# Why does imaginary-time evolution project out the ground state, and how fast?

**Question**

Diffusion Monte Carlo rests on the claim that the Schrödinger equation, continued to imaginary time, turns a starting function into the ground state. Can this be shown in two independent ways, one with and one without an expansion in eigenfunctions? I would like to know what each proof needs, in what sense the limit holds, and what the trial energy $E_T$ does.

As a concrete case, take a harmonic model of the CO stretch with an assumed wavenumber of 2143 cm⁻¹. How long must I propagate it to bring the excited-state admixture down to 0.001 in relative amplitude?

---

**Answer**

## Conventions and statement of the result

Let $H$ be a time-independent, self-adjoint Hamiltonian that is bounded below, and let $E_T$ be a real constant. With the zero of energy moved to $E_T$, the Schrödinger equation is $i\hbar\,\partial_t\psi=(H-E_T)\psi$. Setting $t=-i\hbar\tau$ gives $\partial_t=(i/\hbar)\,\partial_\tau$, and so

$$\frac{\partial\psi}{\partial\tau}=-(H-E_T)\,\psi ,\qquad \tau\ge 0. \tag{1}$$

In this convention $\tau$ is an inverse energy and $\hbar\tau$ is a time. For a mass $\mu$ with coordinate $q$ in a potential $V(q)$, equation (1) reads $\partial_\tau\psi=(\hbar^2/2\mu)\,\partial_q^2\psi-(V-E_T)\psi$. This is diffusion with the constant $\hbar^2/2\mu$, combined with removal at the local rate $V-E_T$, or multiplication where that rate is negative.

A solution of (1) will mean a function of $\tau$ that stays in the domain of $H$ and is continuously differentiable in the norm $\|u\|=\langle u|u\rangle^{1/2}$. The start is normalised, $\|\psi(0)\|=1$. The two lowest normalised eigenstates $\phi_0$ and $\phi_1$ are taken to be nondegenerate, with energies $E_0<E_1$, and the rest of the spectrum begins at $E_2>E_1$. Write

$$c_n=\langle\phi_n|\psi(0)\rangle,\qquad \Delta=E_1-E_0 .$$

Suppose that $c_0\neq0$, and choose the phase of $\phi_0$ so that $c_0>0$. The result to be derived is

$$\psi(\tau)=c_0\,e^{-(E_0-E_T)\tau}\left[\phi_0+\frac{c_1}{c_0}\,e^{-\Delta\tau}\,\phi_1+R(\tau)\right], \tag{2}$$

where the remainder $R$ is orthogonal to $\phi_0$ and $\phi_1$ and obeys

$$\|R(\tau)\|\le\rho\,e^{-(E_2-E_0)\tau},\qquad \rho^2=\frac{1-c_0^2-|c_1|^2}{c_0^2}. \tag{3}$$

The bracket in (2) therefore tends to $\phi_0$ in norm. If $c_1\ne0$, its leading contamination is $\phi_1$ with the relative amplitude $(c_1/c_0)e^{-\Delta\tau}$.

## Derivation 1: expansion in eigenstates

The premise of this route is that $H$ has a complete orthonormal set of eigenstates, $H\phi_n=E_n\phi_n$, with $E_0<E_1<E_2\le E_3\le\dots$

**Decouple the equation.** By completeness, at each $\tau$

$$\psi(\tau)=\sum_n a_n(\tau)\,\phi_n,\qquad a_n(\tau)=\langle\phi_n|\psi(\tau)\rangle .$$

Take the inner product of (1) with $\phi_n$. Because $H$ is self-adjoint, it can be moved onto $\phi_n$:

$$\frac{da_n}{d\tau}=-\langle (H-E_T)\phi_n|\psi\rangle=-(E_n-E_T)\,a_n .$$

Each coefficient obeys its own first-order equation with the initial value $c_n$. Hence

$$\psi(\tau)=\sum_n c_n\,e^{-(E_n-E_T)\tau}\,\phi_n . \tag{4}$$

For $\tau\ge0$ none of the exponentials exceeds $e^{-(E_0-E_T)\tau}$, and Parseval's identity gives $\sum_n|c_n|^2=1$. The series thus converges in norm.

**Factor out the lowest term.** Since $c_0\ne0$, we may divide (4) by $c_0e^{-(E_0-E_T)\tau}$. The trial energy cancels from each ratio of exponentials, which leaves the form (2) with

$$R(\tau)=\sum_{n\ge2}\frac{c_n}{c_0}\,e^{-(E_n-E_0)\tau}\,\phi_n .$$

This sum contains neither $\phi_0$ nor $\phi_1$, so it is orthogonal to both.

**Bound the tail.** Each term of $R$ decays, and it remains to control their infinite sum. Use Parseval's identity and $E_n\ge E_2$ for $n\ge2$:

$$\|R\|^2=\sum_{n\ge2}\frac{|c_n|^2}{c_0^2}\,e^{-2(E_n-E_0)\tau}\le\frac{e^{-2(E_2-E_0)\tau}}{c_0^2}\sum_{n\ge2}|c_n|^2 .$$

The last sum equals $1-c_0^2-|c_1|^2$. Taking the square root gives (3).

## Derivation 2: variational inequalities and decay of the norm

This route uses no basis and no series. It starts from the Rayleigh quotient of nonzero functions in the domain of $H$,

$$Q[u]=\frac{\langle u|H|u\rangle}{\langle u|u\rangle},$$

and from three successive infima:

$$\lambda_0=\inf_u Q[u],\qquad \lambda_1=\inf_{u\perp\phi_0}Q[u],\qquad \lambda_2=\inf_{u\perp\phi_0,\phi_1}Q[u].$$

Here $\phi_0$ and $\phi_1$ are *defined* as normalised minimisers for $\lambda_0$ and $\lambda_1$. The premises are that these two minimisers exist and that $\lambda_0<\lambda_1<\lambda_2$.

**The minimisers are eigenstates.** For any $v$ in the domain and a small complex number $z$,

$$Q[\phi_0+zv]=\lambda_0+2\,\mathrm{Re}\left[z^*\langle v|(H-\lambda_0)\phi_0\rangle\right]+O(|z|^2).$$

At a minimum the linear term vanishes for every phase of $z$. The domain is dense, so $H\phi_0=\lambda_0\phi_0$.

The same variation about $\phi_1$, with $v\perp\phi_0$, shows that $(H-\lambda_1)\phi_1$ is orthogonal to all such $v$. It is orthogonal to $\phi_0$ as well, because

$$\langle\phi_0|(H-\lambda_1)\phi_1\rangle=(\lambda_0-\lambda_1)\langle\phi_0|\phi_1\rangle=0 .$$

Hence $H\phi_1=\lambda_1\phi_1$. We can now write $E_0$, $E_1$, $E_2$ for $\lambda_0$, $\lambda_1$, $\lambda_2$. The third of these need not be an eigenvalue.

**A decay lemma.** Let $u(\tau)$ solve (1), and suppose that $\langle u|H|u\rangle\ge\lambda\|u\|^2$ for all $\tau\ge0$. Equation (1) gives

$$\frac{d}{d\tau}\|u\|^2=2\,\mathrm{Re}\langle u|\partial_\tau u\rangle=-2\langle u|(H-E_T)|u\rangle .$$

With an integrating factor this becomes

$$\frac{d}{d\tau}\left[e^{2(\lambda-E_T)\tau}\|u\|^2\right]=-2\,e^{2(\lambda-E_T)\tau}\,\langle u|(H-\lambda)|u\rangle\le0 .$$

The bracket cannot increase, and therefore

$$\|u(\tau)\|\le e^{-(\lambda-E_T)\tau}\,\|u(0)\| . \tag{5}$$

Every function satisfies the hypothesis with $\lambda=E_0$. Applied to the difference of two solutions with the same start, (5) therefore shows that the solution of (1) is unique.

**Subtract two particular solutions.** The functions $e^{-(E_k-E_T)\tau}\phi_k$ with $k=0,1$ solve (1). By linearity, so does

$$w(\tau)=\psi(\tau)-c_0e^{-(E_0-E_T)\tau}\phi_0-c_1e^{-(E_1-E_T)\tau}\phi_1 .$$

At $\tau=0$ this function is orthogonal to $\phi_0$ and $\phi_1$, and Pythagoras' theorem gives $\|w(0)\|^2=1-c_0^2-|c_1|^2$. The orthogonality persists: by (1) and self-adjointness, $e^{(E_k-E_T)\tau}\langle\phi_k|w(\tau)\rangle$ has zero derivative, and it starts at zero.

**Apply the lemma.** At each $\tau$, the function $w$ lies in the subspace over which $\lambda_2$ was defined. Hence $\langle w|H|w\rangle\ge E_2\|w\|^2$, and (5) yields

$$\|w(\tau)\|\le\sqrt{1-c_0^2-|c_1|^2}\;e^{-(E_2-E_T)\tau}.$$

Set $R=w\,e^{(E_0-E_T)\tau}/c_0$. The definition of $w$ is then equation (2), and the last inequality is (3).

## What each route assumes

**Both routes** use linearity, a time-independent self-adjoint $H$ bounded below, a nonzero overlap $c_0$ and a gap $\Delta>0$. Both concern the solution of (1) itself, with continuous $\tau$ and no sampling. They differ as follows.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| States required | a complete orthonormal eigenbasis | two minimisers of $Q$ |
| Meaning of $E_2$ | third eigenvalue | infimum of $Q$ orthogonal to $\phi_0,\phi_1$ |
| Control of the remainder | Parseval's identity | differential inequality |
| Continuous spectrum | excluded by the premise | allowed from $E_2$ upwards |
| Output | every term of (4) | two terms and a bound on the rest |

Derivation 1 assumes more and delivers more. If $c_1=0$, the series (4) shows that the leading contamination comes from the lowest excited level with a nonzero coefficient, and it supplies that term's amplitude.

Derivation 2 also covers a Hamiltonian with a dissociation continuum above its two lowest levels, where the bound states do not form a basis. It can be run with less input, too. Subtract the $\phi_0$ term alone and apply (5) with $\lambda=\lambda_1$. The part of $\psi$ orthogonal to $\phi_0$ then decays at least as fast as $e^{-(\lambda_1-E_T)\tau}$, whether or not $\phi_1$ exists. Any proven lower bound on $\lambda_1$ may take the place of $\lambda_1$ in this estimate.

The shared premises enter in these ways:

- **Overlap.** In both routes $\langle\phi_0|\psi(\tau)\rangle=c_0e^{-(E_0-E_T)\tau}$. If $c_0=0$, the ground state is absent at every $\tau$, and in (4) the lowest level that is present takes its role.
- **Gap.** For a start that is a combination of $\phi_0$ and $\phi_1$, the remainder vanishes and the admixture decays as $e^{-\Delta\tau}$. No faster rate can therefore hold for all starts.
- **Nondegeneracy.** If the lowest level is degenerate, choose $\phi_0$ along the projection of $\psi(0)$ onto its eigenspace. The other ground states then have zero coefficients in (4). The argument goes through with $E_1$ as the next distinct level, and the limiting state depends on the start.

## The sense of the limit and the role of the trial energy

Define the total contamination $r(\tau)$ as the norm of the part of $\psi$ orthogonal to $\phi_0$, divided by $\langle\phi_0|\psi\rangle$. From (2),

$$r^2=\frac{|c_1|^2}{c_0^2}\,e^{-2\Delta\tau}+\|R\|^2 .$$

Dropping $\|R\|^2$ gives a lower bound. Inserting (3) and using $E_2-E_0>\Delta$ gives an upper one:

$$\frac{|c_1|}{c_0}\,e^{-\Delta\tau}\le r(\tau)\le r(0)\,e^{-\Delta\tau},\qquad r(0)=\frac{\sqrt{1-c_0^2}}{c_0}. \tag{6}$$

If $\theta$ is the angle between $\psi$ and $\phi_0$, then $r=\tan\theta$. The distance from the normalised state $\psi/\|\psi\|$ to $\phi_0$ is $2\sin(\theta/2)\le r$, so the normalised state converges to $\phi_0$ for any $E_T$. A tolerance $r\le\delta$, with $0<\delta<r(0)$, is guaranteed once

$$\tau\ge\frac1\Delta\,\ln\frac{r(0)}{\delta}. \tag{7}$$

The trial energy controls the norm,

$$\|\psi(\tau)\|=c_0\,e^{-(E_0-E_T)\tau}\sqrt{1+r^2}.$$

At long times the norm grows without bound for $E_T>E_0$ and decays to zero for $E_T<E_0$. For $E_T=E_0$ the unnormalised function tends to $c_0\phi_0$. In all three cases the ground-state energy follows from $E_0=E_T-\lim_{\tau\to\infty}\tau^{-1}\ln\|\psi(\tau)\|$.

## The harmonic model of the CO stretch

Let $q$ be the displacement of the bond length from equilibrium, ranging over the whole real line, and let $V=\mu\omega^2q^2/2$. Here $\omega=2\pi c\tilde\nu$, with $c$ the speed of light and $\tilde\nu$ the assumed wavenumber. All numbers below belong to this model.

Atomic masses of 12 amu and 16 amu give a reduced mass $\mu$ of 6.86 amu. The quantum $\varepsilon=\hbar\omega$ is 0.2657 eV, and the length $\ell=\sqrt{\hbar/\mu\omega}$ is 0.0479 Å. With $x=q/\ell$ and $s=\varepsilon\tau$,

$$H=\frac\varepsilon2\left(-\partial_x^2+x^2\right).$$

One unit of $s$ corresponds to a time $\hbar\tau$ of 2.48 fs. Start from the ground-state Gaussian displaced by 0.1 Å, which is a displacement $d$ of 2.09 in the variable $x$:

$$\psi(x,0)=\pi^{-1/4}e^{-(x-d)^2/2}.$$

**By route 1.** The oscillator has the levels $E_n=(n+\tfrac12)\varepsilon$ and the complete set

$$\phi_n=\frac{\mathcal H_n(x)\,\pi^{-1/4}e^{-x^2/2}}{\sqrt{2^n\,n!}},$$

where the Hermite polynomials are defined by $e^{2xz-z^2}=\sum_n\mathcal H_n(x)z^n/n!$. Putting $z=d/2$ in this generating function gives the expansion of the start, with

$$c_n=e^{-b^2/2}\,\frac{b^n}{\sqrt{n!}},\qquad b=\frac d{\sqrt2}.$$

Thus $c_1/c_0=b$, which is 1.48, and the initial ground-state weight $c_0^2$ is 0.113. The same generating function with $z=de^{-s}/2$ sums the series (4):

$$\psi=\pi^{-1/4}\,e^{-(E_0-E_T)\tau}\exp\left[-\frac{d^2}{4}\left(1-e^{-2s}\right)-\frac12\left(x-de^{-s}\right)^2\right].$$

The Gaussian keeps its width while its centre relaxes to the minimum of the potential. Its contamination is

$$r^2=\sum_{n\ge1}\frac{\left(b^2e^{-2s}\right)^n}{n!}=\exp\left(b^2e^{-2s}\right)-1. \tag{8}$$

**By route 2.** The three infima can be found without completeness. With $A=(x+\partial_x)/\sqrt2$ we have $H=\varepsilon(A^\dagger A+\tfrac12)$ and $AA^\dagger=A^\dagger A+1$. The solutions of $Au=0$ are the multiples of $\phi_0=\pi^{-1/4}e^{-x^2/2}$, so $\lambda_0=\varepsilon/2$.

Next, $\|A^\dagger\eta\|^2=\|A\eta\|^2+\|\eta\|^2\ge\|\eta\|^2$. The range of $A^\dagger$ is therefore closed and equals the orthogonal complement of the kernel of $A$. Any $u\perp\phi_0$ can thus be written as $u=A^\dagger\eta$ with $\|\eta\|\le\|u\|$, and the Cauchy–Schwarz inequality gives

$$\|u\|^2=\langle\eta|Au\rangle\le\|\eta\|\,\|Au\| .$$

Hence $\|Au\|\ge\|u\|$, with equality for $\phi_1=A^\dagger\phi_0$, and $\lambda_1=3\varepsilon/2$.

If $u$ is also orthogonal to $\phi_1$, then $\langle\phi_0|\eta\rangle=\langle A\phi_1|\eta\rangle=\langle\phi_1|u\rangle=0$. The bound just proved applies to $\eta$ and gives $\|u\|^2\ge2\|\eta\|^2$. The Cauchy–Schwarz step then yields $\|Au\|^2\ge2\|u\|^2$, with equality for $A^\dagger\phi_1$, so $\lambda_2=5\varepsilon/2$.

Two Gaussian integrals give $c_0=e^{-d^2/4}$ and $c_1=bc_0$, in agreement with route 1. With $\Delta=\varepsilon$, the bounds (6) become $be^{-s}\le r\le\sqrt{e^{b^2}-1}\,e^{-s}$.

| $s$ | $\hbar\tau$ (fs) | Lower bound $be^{-s}$ | $r$ from (8) | Upper bound $r(0)e^{-s}$ |
|---|---|---|---|---|
| 0 | 0 | 1.476 | 2.800 | 2.800 |
| 1 | 2.48 | 0.5431 | 0.5857 | 1.030 |
| 2 | 4.95 | 0.1998 | 0.2018 | 0.3789 |
| 4 | 9.91 | 0.02704 | 0.02704 | 0.05128 |
| 8 | 19.8 | 4.952 × 10⁻⁴ | 4.952 × 10⁻⁴ | 9.393 × 10⁻⁴ |

**The propagation time.** Solving (8) for $r=\delta$ gives

$$s_*=\frac12\ln\frac{b^2}{\ln(1+\delta^2)} .$$

For your tolerance of 0.001, $s_*$ is 7.30. This means a $\tau$ of **27.5 eV⁻¹**, or a time $\hbar\tau$ of **18.1 fs**. The guarantee (7), which uses just $c_0$ and the gap, asks for the longer time of 19.7 fs.

Suppose that $E_T$ lies above $E_0$ by the energy equivalent of 100 cm⁻¹. At $s_*$ the amplitude is then 1.41 times what it would be for $E_T=E_0$, and $r$ is unchanged.

How closely do the bounds (6) follow the true contamination on its way down to the tolerance? The figure shows them with the exact $r$ from (8), none of which depends on $E_T$, for the Gaussian displaced by 0.1 Å in the model with $\tilde\nu$ of 2143 cm⁻¹. The exact curve starts on the upper bound, joins the lower one as the levels above $\phi_1$ die out, and reaches 0.001 at 18.1 fs, which is 1.6 fs before the upper bound does.

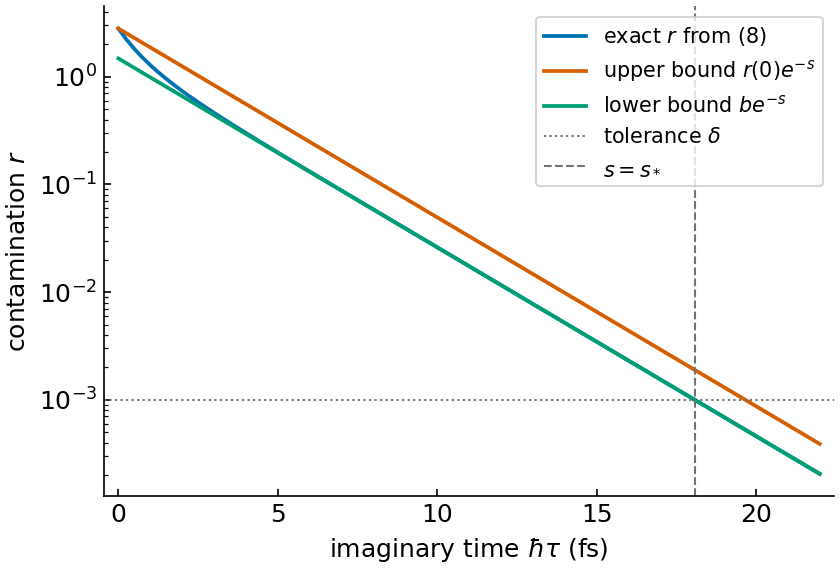

**A start with $c_1=0$.** A centred Gaussian $\psi\propto e^{-\kappa x^2/2}$ of the wrong width is even, so it has no overlap with the odd state $\phi_1$. Inserting it in (1) and comparing the terms in $x^2$ gives $d\kappa/ds=1-\kappa^2$. The variable $g=(\kappa-1)/(\kappa+1)$ then obeys $dg/ds=-2g$, so $g=g(0)e^{-2s}$.

The ground-state weight of the normalised function is $2\sqrt\kappa/(1+\kappa)=\sqrt{1-g^2}$. This weight equals $1/(1+r^2)$, and hence

$$r^2=\left(1-g^2\right)^{-1/2}-1,\qquad r\simeq\frac{|g(0)|}{\sqrt2}\,e^{-2s}\quad(s\to\infty).$$

The contamination now decays at the rate $E_2-E_0=2\varepsilon$, which is the rate in (3). For an initial $\kappa$ of 4, it falls to 0.001 when $s$ is 3.03, at a time $\hbar\tau$ of 7.49 fs.